Adatoms land on a flat surface and wander until they are lost. Islands buried 10 nm below in a square array stretch that surface, and in this model a stretched spot is a well for adatoms. Panels (a) and (b) show the well and the crowd it collects, for two diffusion lengths $L$. Together they give a quantity that neither shows: the drop in chemical potential that drives adatoms inwards.

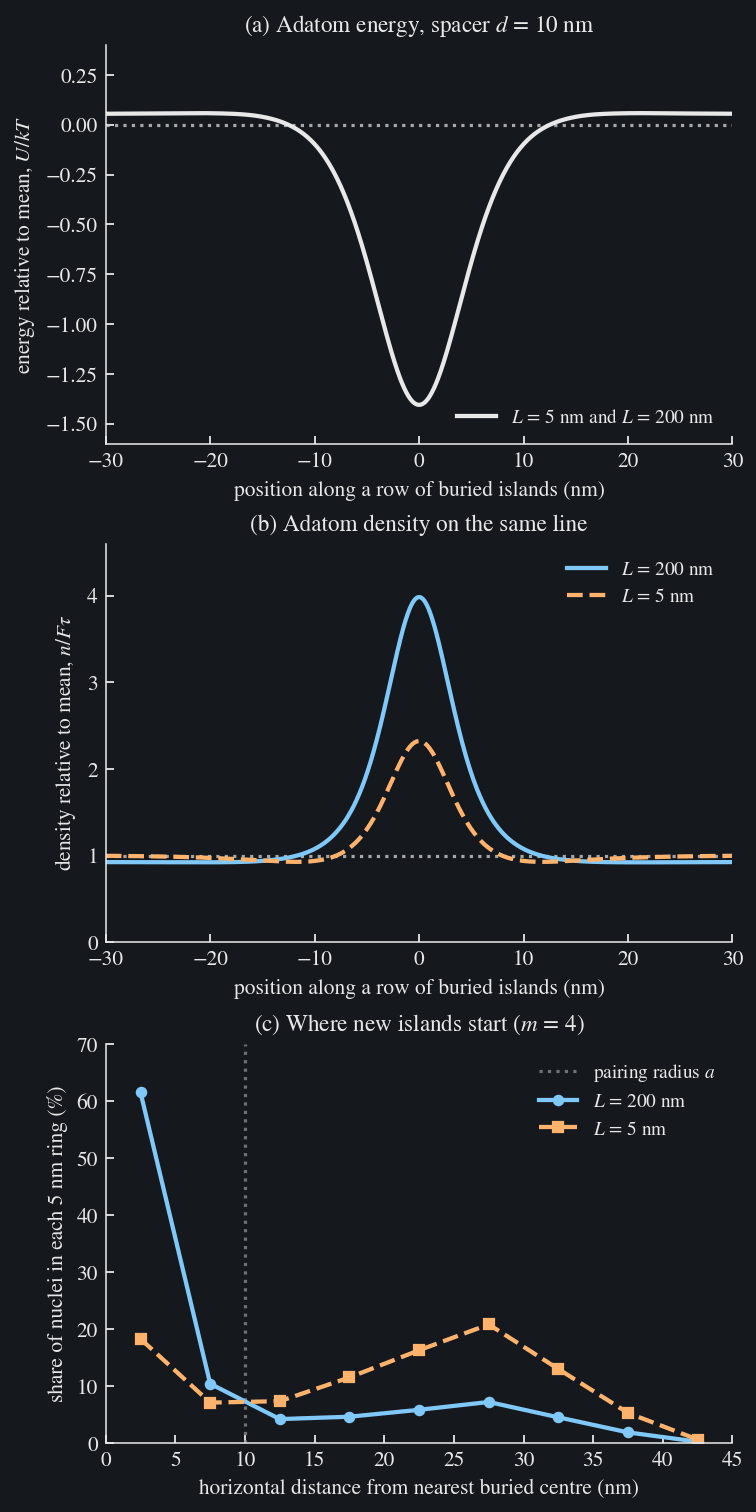

**Derivation.** Let $n$ be the adatom density, $U$ the adatom energy and $D$ the diffusion constant. Diffusion and drift together give the radial current

$$J=-D\left(\frac{dn}{dr}+\frac{n}{kT}\frac{dU}{dr}\right)=-\frac{Dn}{kT}\,\frac{d\mu}{dr},\qquad \mu=kT\ln n+U,$$

up to a constant in $\mu$. Subtract the value at the centre (c) from that at the edge (e), midway to the next buried island:

$$\frac{\mu_e-\mu_c}{kT}=\frac{U_e-U_c}{kT}-\ln\frac{n_c}{n_e}.$$

The sign of this drop follows from counting atoms. They arrive at a uniform rate $F$ and are lost at a rate $n/\tau$, where $\tau$ is their lifetime. Where $n>F\tau$, losses exceed arrivals, and a steady state needs an inward flow to make up the difference. Hence $\mu_e>\mu_c$, and

$$\frac{n_c}{n_e}<e^{(U_e-U_c)/kT}.$$

Equality is approached when diffusion is so fast that a negligible slope in $\mu$ carries the flow.

**Test.** In panel (a) the energy climbs from $-1.40$ at the centre to $0.06$ at the edge, a rise of $1.46$. The ceiling on the density ratio is therefore $e^{1.46}\approx4.3$. The orange curve in (b) puts this to the test, since it was solved directly from the balance of arrivals, losses and flow, for one island in a round cell. Divide its peak height by its height at $\pm30$ nm: the ratio stays well under the ceiling. The blue curve comes from an approximation that, at this $L$, almost repeats $e^{-U/kT}$. It therefore shows what a density at the ceiling looks like.

**Estimate.** Read the orange peak height, $p$. At the edge this curve is at 1, so

$$\frac{\mu_e-\mu_c}{kT}\approx1.46-\ln p .$$

You should find about $0.6$, or $0.04$ eV at the model's 750 K. Roughly two fifths of the well's depth is spent on keeping adatoms moving inwards; only the rest shows up as crowding.

The orange curve also locates the strongest total inflow. Going outwards, the flow needed grows as long as the enclosed surface gains regions with $n>F\tau$, so it peaks at the circle where the curve crosses the dotted line.

The orange result also tells you what to expect at $L=200$ nm. Since $L^2=D\tau$, at equal $\tau$ its $D$ is $(200/5)^2=1600$ times larger. Even a peak at the ceiling, like the blue one, needs only a few times more inflow, so the drop in $\mu$ shrinks from $0.6\,kT$ to less than $0.01\,kT$.